# Double-reciprocal extraction of chemical and mechanical polishing constants

**Lecturer:** Take a model oxide film, deposited from tetraethyl orthosilicate (TEOS) and polished with a model ceria slurry at controlled pad temperature. Let $R$ be the removal rate, a positive thickness per unit time. Let $p$ be the nominal pressure, $V$ the relative speed of pad and wafer, and $C$ the mass concentration of the reactive slurry component. Two limiting rates are defined:

$$R_\text{chem}=aC,\qquad R_\text{mech}=b\,pV .$$

The first is the removal rate when abrasion is so fast that the reaction sets the pace. The second is the rate when the reaction is so fast that abrasion sets the pace. The constant $a$ depends on temperature. The claim is

$$\frac1R=\frac1{aC}+\frac1{b\,pV}.$$

At fixed $C$ and temperature, a plot of $1/R$ against $1/(pV)$ is then a straight line with slope $1/b$ and intercept $1/(aC)$.

**Student:** Why reciprocals? Two processes remove oxide, so I would add their rates.

**Lecturer:** Adding them would leave $R=aC$ at $pV=0$. My premise is that the reaction loosens material but does not carry it away, so removal must vanish at $pV=0$. The two processes are successive steps of one removal, not two separate removals.

**Student:** That rules out my sum. It doesn't prove your formula, since many functions vanish at $pV=0$.

**Lecturer:** Agreed. Here are two proofs, one from a rate equation and one from waiting times.

## First derivation: balance of surface sites

**Lecturer:** Divide the surface into equal sites. A site is either unreacted or reacted, and $\theta$ is the reacted fraction. The premises are:

1. An unreacted site reacts with probability $k_cC$ per unit time.
2. A reacted site is abraded away with probability $k_m\,pV$ per unit time.
3. An unreacted site cannot be abraded, and a reacted site leaves by abrasion alone.
4. Each abrasion exposes a fresh unreacted site. Abrading every site once lowers the surface by a thickness $h$.

Write $u=k_cC$ and $w=k_m\,pV$. Reaction adds to $\theta$ and abrasion subtracts from it:

$$\frac{d\theta}{dt}=u(1-\theta)-w\theta .$$

The removal rate at time $t$ is the abrasion frequency per site times the thickness $h$:

$$R(t)=h\,w\,\theta(t).$$

**Student:** Now you will set the derivative to zero because it is convenient.

**Lecturer:** We can solve the equation instead. It is linear with constant coefficients, and for an initial fraction $\theta_0$ it gives

$$\theta(t)=\theta_s+(\theta_0-\theta_s)\,e^{-(u+w)t},\qquad \theta_s=\frac{u}{u+w}.$$

The exponential decays, so $\theta$ tends to $\theta_s$ from any starting value. The steady removal rate is

$$R=h\,w\,\theta_s=\frac{h\,u\,w}{u+w}.$$

Take the reciprocal and split the fraction:

$$\frac1R=\frac{u+w}{h\,u\,w}=\frac1{h\,w}+\frac1{h\,u}
=\frac1{h k_m\,pV}+\frac1{h k_c\,C}.$$

**Student:** Those are your microscopic constants. Where are $a$ and $b$?

**Lecturer:** Use their definitions. As $w\to\infty$ at fixed $u$, the rate tends to $hu=hk_cC$. This limit is $aC$, so $a=hk_c$. As $u\to\infty$ at fixed $w$, the rate tends to $hw=hk_m\,pV$. This limit is $b\,pV$, so $b=hk_m$. Substitution gives

$$\frac1R=\frac1{aC}+\frac1{b\,pV}.$$

**Student:** A polishing run starts at $t=0$, and I measure total thickness divided by total time. The start-up is in my data.

**Lecturer:** Then integrate $R(t)$ from the start. The removed thickness is

$$H(t)=R\,t+h\,\frac{w}{u+w}\,(\theta_0-\theta_s)\left(1-e^{-(u+w)t}\right),$$

where $R$ without an argument is the steady rate. The fraction $w/(u+w)$ and the last bracket lie between 0 and 1, and $|\theta_0-\theta_s|\le1$. The start-up therefore changes the removed thickness by less than $h$, and the average rate by less than $h/t$. For an assumed $h$ of 0.5 nm and a run of 60 s, this bound is 0.00833 nm/s.

## Second derivation: adding waiting times

**Student:** You assumed constant probabilities per unit time. Suppose a site needs several chemical steps before it is loose. Then a site that has just been exposed is less likely to finish reacting in the next instant than one that has waited. Your rate equation is wrong for it.

**Lecturer:** It is, so the second proof uses neither a rate equation nor a reacted fraction. Follow one column of material beneath a single site. Start the clock when a fresh surface unit is exposed. That unit first waits a time $X$ until it has reacted, then a further time $Y$ until it is abraded. The column is then lower by $h$, and the next unit begins its own cycle.

Let the cycle times $X_i+Y_i$ be independent and identically distributed, with finite means

$$\langle X\rangle=\tau_c,\qquad \langle Y\rangle=\tau_m,\qquad \tau_c+\tau_m>0 .$$

The distributions may have any shape. After $n$ cycles the elapsed time is

$$S_n=\sum_{i=1}^{n}(X_i+Y_i).$$

By the strong law of large numbers, with probability one,

$$\frac{S_n}{n}\to\tau_c+\tau_m .$$

**Student:** That is time per cycle after a chosen number of cycles. I stop the polisher at a chosen time.

**Lecturer:** Let $n(t)$ be the number of cycles completed by time $t$. By definition

$$S_{n(t)}\le t<S_{n(t)+1}.$$

Once $n(t)\ge1$, dividing $n(t)$ by each member gives

$$\frac{n(t)}{S_{n(t)+1}}<\frac{n(t)}{t}\le\frac{n(t)}{S_{n(t)}} .$$

Every $S_n$ is finite, so $n(t)$ grows without bound as $t\to\infty$. The right-hand member then tends to $1/(\tau_c+\tau_m)$. The left-hand member equals

$$\frac{n(t)}{n(t)+1}\cdot\frac{n(t)+1}{S_{n(t)+1}},$$

which has the same limit. The middle is squeezed between them, and the column falls at the long-run rate

$$R=\lim_{t\to\infty}\frac{h\,n(t)}{t}=\frac{h}{\tau_c+\tau_m}.$$

All columns have the same means, so the average over the surface has this rate too. The reciprocal is

$$\frac1R=\frac{\tau_c}{h}+\frac{\tau_m}{h}.$$

**Student:** And the constants come from limits again?

**Lecturer:** From the same definitions. If abrasion follows reaction without delay, $\tau_m=0$ and the rate is $h/\tau_c$, which must equal $aC$. If reaction takes no time, $\tau_c=0$ and the rate is $h/\tau_m$, which must equal $b\,pV$. Hence

$$\tau_c=\frac{h}{aC},\qquad \tau_m=\frac{h}{b\,pV},$$

provided that each mean keeps its value when the other step is present. Insert both, and $h$ cancels:

$$\frac1R=\frac1{aC}+\frac1{b\,pV}.$$

**Student:** So my several-step reaction is covered?

**Lecturer:** Yes, if its mean duration is $h/(aC)$. It also follows that the straight line cannot tell us the distribution of the waiting times. Two mechanisms with equal means give the same line.

## Reading the constants from the plot

**Lecturer:** Set $x=pV$. At fixed $C$ and temperature,

$$\frac1R=\underbrace{\frac1{aC}}_{\text{intercept }I}+\underbrace{\frac1b}_{\text{slope }S}\cdot\frac1x .$$

Thus $b=1/S$ and $a=1/(IC)$. For two runs, labelled 1 and 3, subtracting their equations gives

$$S=\frac{1/R_1-1/R_3}{1/x_1-1/x_3},\qquad I=\frac1{R_3}-\frac{S}{x_3}.$$

Here are three constructed readings for the model film, at $V$ = 1 m/s, $C$ = 10 kg/m³ and a pad temperature of 313 K.

| Run | $p$ (kPa) | $pV$ (kPa m/s) | $R$ (nm/s) | $1/(pV)$ (s/(kPa m)) | $1/R$ (s/nm) |
|---|---|---|---|---|---|
| 1 | 10 | 10 | 2.3 | 0.100 | 0.435 |
| 2 | 20 | 20 | 3.7 | 0.0500 | 0.270 |
| 3 | 40 | 40 | 5.5 | 0.0250 | 0.182 |

Runs 1 and 3 give a slope of 3.37 × 10¹² Pa and an intercept of 0.0975 s/nm. Therefore

- $b$ = 2.96 × 10⁻¹³ Pa⁻¹,
- $aC$ = 10.3 nm/s,
- $a$ = 1.03 (nm/s)/(kg/m³).

**Student:** A straight line can be drawn through any two points. That tests nothing.

**Lecturer:** Run 2 was left out so that it could serve as a test. The line predicts 3.76 nm/s for it, against the reading of 3.7 nm/s. The prediction is higher by 1.55 percent.

**Student:** Which process limits this film?

**Lecturer:** The two limiting rates are equal at $pV=aC/b$, which is 34.6 kPa m/s here. The law gives $R=aC/2$ at that point. Run 1 lies below it, where abrasion is the slower step. Run 3 lies above it, where reaction is the slower step.

$1/(pV)$ is varied along the horizontal axis and $1/R$ is plotted above it, with $C$ held at 10 kg/m³, $V$ at 1 m/s and the pad at 313 K. The line through runs 1 and 3 passes close to run 2 and meets the vertical axis at the intercept $1/(aC)$. The chemical and mechanical terms are equal at $1/(pV)$ = 0.0289 s/(kPa m), and to the right of that value the mechanical term is the larger.

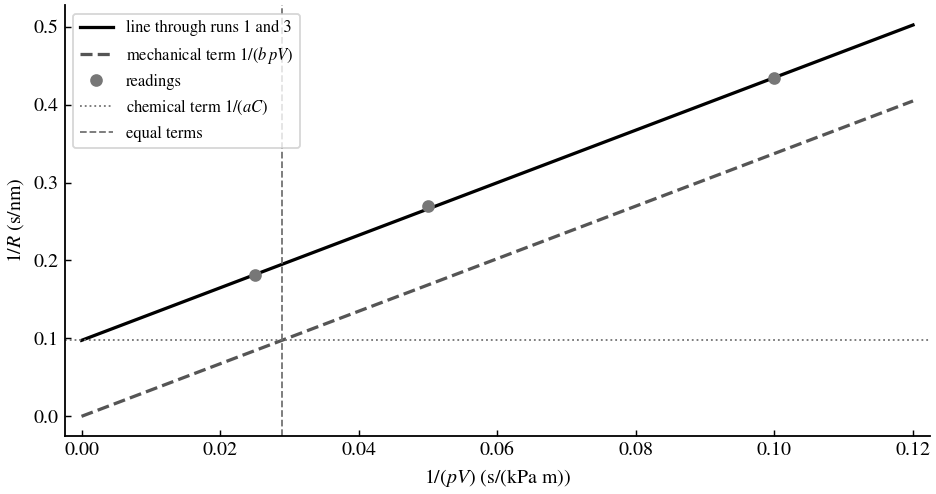

**Student:** The intercept lies at $1/(pV)=0$, where no run can be made. How badly does a reading error hurt it?

**Lecturer:** Multiply the equation for each run by its $x$ and subtract. The intercept can then be written

$$I=\frac{x_3/R_3-x_1/R_1}{x_3-x_1}.$$

A small relative error $\varepsilon$ in $R$ changes $1/R$ by $-\varepsilon/R$ to first order. The worst case has errors of equal size and opposite sign in the two runs. The relative errors of intercept and slope are then, in magnitude,

$$\left|\frac{\delta I}{I}\right|=\varepsilon\,\frac{x_3/R_3+x_1/R_1}{x_3/R_3-x_1/R_1},\qquad
\left|\frac{\delta S}{S}\right|=\varepsilon\,\frac{1/R_1+1/R_3}{1/R_1-1/R_3}.$$

For these readings the factors multiplying $\varepsilon$ are 3.97 for the intercept and 2.44 for the slope. To first order $a$ and $b$ inherit these relative errors, so here $a$ is the less certain of the two.

## Why the pad temperature must be held

**Student:** More pressure and speed mean more frictional heat. What if the pad warms between run 1 and run 3?

**Lecturer:** Then the two runs have different chemical terms. Let them be $A_1=1/(a_1C)$ and $A_3=1/(a_3C)$. Suppose $a$ grows with temperature while $b$ stays fixed, and run 3 is the warmer one with the larger $x$. Then $A_1>A_3$. Put $1/R_i=A_i+1/(b\,x_i)$ into the two-run formulas:

$$S_\text{app}=\frac1b+(A_1-A_3)\frac{x_1x_3}{x_3-x_1},\qquad
I_\text{app}=A_3-(A_1-A_3)\frac{x_1}{x_3-x_1}.$$

The apparent slope is too large, so the apparent $b$ is too small. The apparent intercept lies below even the warm value $A_3$. As long as it stays positive, the apparent $a$ exceeds both true values.

**Student:** So the error isn't an average of warm and cool?

**Lecturer:** No, it overshoots. Take $a\propto e^{-E/(k_BT)}$ with an assumed activation energy $E$ of 0.3 eV, and an assumed warming of 5 K from run 1 to run 3. Use the constants just extracted as the true ones at the cooler temperature. Then $a$ truly rises by 19.1 percent between the runs. The plot reports an $a$ that is 27.2 percent above the cool value, and a $b$ that is 5.82 percent too low. These percentages belong to the model.

## What each route assumes

**Student:** You have two proofs of one formula. Tell me what I must believe for each.

**Lecturer:** Both routes share these premises:

- Reaction and abrasion act in sequence on the same material.
- All sites have the same constants, and each cycle removes the same thickness $h$.
- At fixed temperature, the chemical step depends on $C$ and not on $pV$, with a limiting rate proportional to $C$.
- At fixed $C$, the mechanical step depends on $p$ and $V$ through their product, with a limiting rate proportional to $pV$.

The site balance adds two premises. The probabilities per unit time are constant, and there are enough sites for $\theta$ to follow a smooth rate equation. In return it gives the start-up as well as the steady rate.

The waiting-time route drops both. It needs independent, identically distributed cycle times with finite means, and mean waits that do not influence one another. In return it allows any shape of distribution, but it gives the long-run rate and no start-up formula.

**Student:** "Do not influence one another" sounds harmless. Can it fail?

**Lecturer:** Yes. Let abrasive contacts pass a site at strictly regular intervals $P=\kappa/(pV)$, with $\kappa$ a constant, and let each contact remove the unit if it has reacted. Let the reaction take a fixed time $\tau_c<P$. Each unit is exposed at one contact, is ready before the next, and leaves at that next contact. The cycle lasts $P$, so

$$\frac1R=\frac{P}{h}=\frac{\kappa}{h}\cdot\frac1{pV}.$$

**Student:** That is a straight line through the origin. I would read an infinite $a$, although the reaction takes time.

**Lecturer:** And you would be misled. The mean times still add, because $P=\tau_c+(P-\tau_c)$. But the wait for abrasion is now $P-\tau_c$, which depends on the reaction time. The premise fails, and the intercept loses its meaning as $1/(aC)$.

**Student:** One more objection. Suppose the ceria particles supply both the reaction and the abrasion. Then changing $C$ changes $b$ as well.

**Lecturer:** Under that supposition $b$ becomes a function $b(C)$. Along one plot $C$ is fixed, so $b(C)$ is a constant and the line stays straight. Its slope is $1/b(C)$, valid for that slurry.

**Student:** Then a single plot can't prove that the chemical rate is proportional to $C$ either.

**Lecturer:** Correct. A single plot yields the product $aC$, and dividing by $C$ uses the proportionality as a premise. To test it, repeat the series at a second concentration and the same temperature. If $a$ is constant, the intercepts stand in the inverse ratio of the concentrations. If $b$ is also independent of $C$, the two lines are parallel.